# Supply rejection and feedforward null of a PMOS linear regulator

I want the low-frequency gain from supply to output, the gate feedforward that nulls it, and what that null demands of a per-core FinFET regulator with 50 mV of headroom.

**Conventions.** The pass device has its source at the supply $V_{in}$, its drain at the output $V_{out}$ and its gate at $V_g$. All are measured from ground. The current $I$ is positive from source to drain. Lower-case voltages are small changes about the operating point. I treat the device as three-terminal, with no gate current, and drop all capacitive currents; this is what "low-frequency" means here.

## Problem 1. How does the pass current respond to the supply?

Define $g_m=-\partial I/\partial V_g$ and $g_{ds}=-\partial I/\partial V_{out}$. Find the small-signal current.

**Solution.** The current depends on voltage differences alone, so raising all three terminals together leaves it unchanged:

$$\frac{\partial I}{\partial V_{in}}+\frac{\partial I}{\partial V_g}+\frac{\partial I}{\partial V_{out}}=0 .$$

Hence $\partial I/\partial V_{in}=g_m+g_{ds}$, and

$$i=g_m(v_{in}-v_g)+g_{ds}(v_{in}-v_{out}).$$

The supply acts through two paths: the source-gate voltage and the source-drain voltage. A gate that follows the supply one to one closes the first path and leaves the second open.

## Problem 2. What is the closed-loop supply gain?

The load has incremental conductance $G_L\ge 0$. An amplifier of gain $A>0$ compares the fraction $b>0$ of the output with a constant reference and raises the gate when the output rises. The gate also receives a fraction $k$ of the supply change. Find $G=v_{out}/v_{in}$.

**Solution.** The gate voltage is $v_g=k\,v_{in}+Ab\,v_{out}$. Here $k$ is the total direct dependence of the gate on the supply, so it includes any supply gain of the amplifier itself. Current balance at the output, $i=G_Lv_{out}$, gives

$$g_m\big[(1-k)v_{in}-Ab\,v_{out}\big]+g_{ds}(v_{in}-v_{out})=G_Lv_{out}.$$

Collecting terms,

$$G(k)=\frac{g_m(1-k)+g_{ds}}{g_{ds}+G_L+g_mAb}.$$

With $g_m,g_{ds}>0$ the denominator is positive. Feedback enlarges the denominator; feedforward acts on the numerator.

## Problem 3. Where is the null, and how sharp is it?

Find the $k$ that makes $G$ vanish, and the error in $k$ allowed if $|G|$ must stay below a target $\gamma$.

**Solution.** Setting the numerator to zero gives

$$k^*=1+\frac{g_{ds}}{g_m}.$$

Neither $A$, $b$ nor $G_L$ appears explicitly. Dividing the numerator and denominator of $G$ by $g_m$ gives

$$G(k)=\frac{k^*-k}{N},\qquad N=k^*-1+\frac{G_L}{g_m}+Ab .$$

The gain is linear in $k$ and changes sign at the null: with $k>k^*$ the output falls when the supply rises. The tolerance is

$$|k-k^*|\le\gamma N .$$

Loop gain therefore widens the tolerance without moving the null. Also $G(1)/G(0)=1-1/k^*$, so a gate that merely tracks the supply removes the fraction $1/k^*$ of the disturbance.

## Problem 4. How does the null depend on headroom and load?

For the FinFET I assume a source-drain symmetric model with gain factor $\beta$ and threshold magnitude $V_t$:

$$I=f(V_{in}-V_g-V_t)-f(V_{out}-V_g-V_t),$$

$$f(x)=2\beta\phi_T^2\ln^2\!\big(1+e^{x/2\phi_T}\big),\qquad \phi_T=\frac{k_BT}{q}.$$

Find $k^*$ at headroom $V=V_{in}-V_{out}>0$, its two limits, and its trend with load current.

**Solution.** Let $u=(V_{in}-V_g-V_t)/2\phi_T$ and $w=V/2\phi_T$. Differentiation gives $f'=2\beta\phi_T\,q(u)$ at the source end, with

$$q(u)=L\sigma,\qquad L=\ln(1+e^u),\qquad \sigma=\frac1{1+e^{-u}} .$$

(The function $q(u)$ is distinct from the charge $q$ in $\phi_T$.) The definitions in Problem 1 then yield

$$g_{ds}=2\beta\phi_T\,q(u-w),\qquad g_m=2\beta\phi_T\,[q(u)-q(u-w)],$$

$$k^*=\frac{1}{1-r},\qquad r=\frac{q(u-w)}{q(u)} .$$

*Weak inversion.* For $u\to-\infty$, $q\to e^{2u}$, so

$$k^*\to\frac1{1-e^{-V/\phi_T}} .$$

*Strong inversion at both ends.* Here $f=\beta x^2/2$ with positive arguments. Writing $x_s=V_{in}-V_g-V_t$, I get $g_m=\beta V$ and $g_{ds}=\beta(x_s-V)$, so $k^*=x_s/V$. The current is $I=\beta(x_sV-V^2/2)$, and eliminating $x_s$ leaves

$$k^*=\frac12+\frac{I}{\beta V^2}.$$

At fixed current, halving the headroom quadruples $k^*-\tfrac12$.

*Trend.* The logarithmic slope of $q$ is

$$\frac{d\ln q}{du}=\frac{\sigma}{L}+1-\sigma>0 .$$

Its second term falls with $u$. So does its first, because

$$\frac{d}{du}\frac{\sigma}{L}=\frac{\sigma(1-\sigma)\,(L-e^u)}{L^2}<0,$$

where $\ln(1+e^u)<e^u$ fixes the sign. The slope at $u-w$ thus exceeds the slope at $u$, so $r$ and $k^*$ rise with $u$. The current rises with $u$ too, since $q(u)>q(u-w)$. At fixed headroom, temperature and $\beta$, **the null moves to larger $k$ as the load current grows**, starting from the weak-inversion value.

## Problem 5. What does the FinFET per-core regulator need?

Take a supply of 0.80 V, headroom of 50 mV and a temperature of 350 K. The core draws 500 mA when busy and 5 mA when idle. I assume $\beta$ = 40 A/V², $A$ = 40 and $b$ = 0.5. I also model the core in each state as a resistor, so $G_L=I/V_{out}$. Find the null in each state, test it on the nonlinear equations, and find the best single $k$ for both states.

**Solution.** I solve the current equation of Problem 4 for $u$ at each load, then evaluate the conductances. The threshold shifts the gate bias and drops out of the results, which belong to this model device.

| Quantity | Busy | Idle |
|---|---|---|
| $g_m$ (A/V) | 2.06 | 0.140 |
| $g_{ds}$ (A/V) | 8.97 | 0.0447 |
| $k^*$ | 5.34 | 1.32 |
| $N$ | 24.7 | 20.4 |
| $G(0)$ | 0.217 | 0.0648 |
| $G(1)$ | 0.176 | 0.0157 |

**Busy core.** Here $g_{ds}$ exceeds $g_m$. Feedback alone gives a supply gain of −13.3 dB, and letting the gate track the supply removes 18.7 percent of it. The null needs $k$ = 5.34; the strong-inversion formula gives 5.50. At the null $v_{out}=0$ and $v_g=k^*v_{in}$, so cancelling a supply change of 5 mV takes a gate movement of 26.7 mV in the linear approximation.

For a target $\gamma$ = 0.01, the tolerance is $\pm$0.247 in $k$, or 4.62 percent of $k^*$.

**Nonlinear test.** I move the supply by $\pm$0.05 mV, let the gate follow $k\,v_{in}+Ab\,v_{out}$, and solve the full current balance for the output. Half the difference between the two output changes, divided by the step, gives a slope of 0.217 at $k=0$, in agreement with $G(0)$. At $k=k^*$ the magnitude of the slope is below one part in ten thousand.

**Idle core.** The null has moved down to 1.32, against a weak-inversion limit of 1.24. If I keep the busy setting, the idle gain becomes −0.198. Its magnitude is larger than the idle gain without feedforward, and its sign is reversed.

How does the null move between the idle and busy currents? The plot shows $k^*$ against load current at a headroom of 50 mV, a temperature of 350 K and $\beta$ = 40 A/V², together with the weak-inversion limit and the strong-inversion formula. The null starts near the weak-inversion limit, rises throughout, and lies close to the strong-inversion formula at the busy current of 500 mA, where the plot ends.

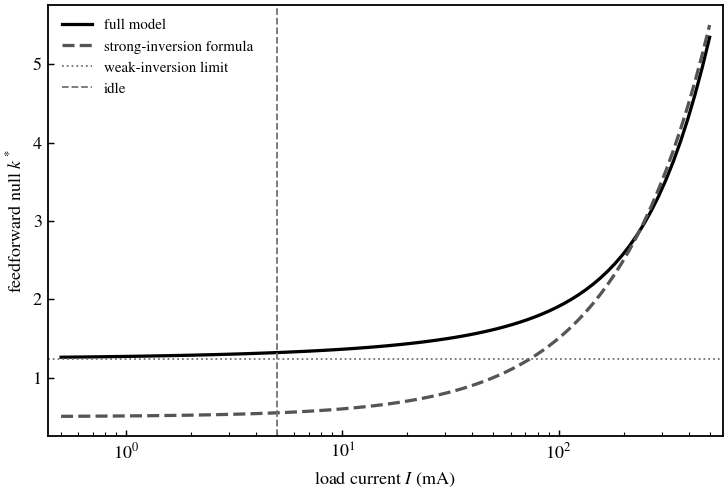

**One fixed setting.** Let subscripts $H$ and $L$ denote busy and idle. For any $k$, the triangle inequality gives

$$N_H|G_H|+N_L|G_L|=|k_H^*-k|+|k-k_L^*|\ge k_H^*-k_L^* .$$

The larger of the two gain magnitudes therefore cannot be below

$$G_{\min}=\frac{k_H^*-k_L^*}{N_H+N_L}.$$

Equal magnitudes with opposite signs reach this bound, at

$$k=\frac{k_H^*N_L+k_L^*N_H}{N_H+N_L}.$$

Numerically, $k$ = 3.14 and $G_{\min}$ = 0.0894, or −21.0 dB. This misses the target $\gamma$. Nulling both states at this headroom requires a feedforward gain that changes with load, from 1.32 when idle to 5.34 when busy.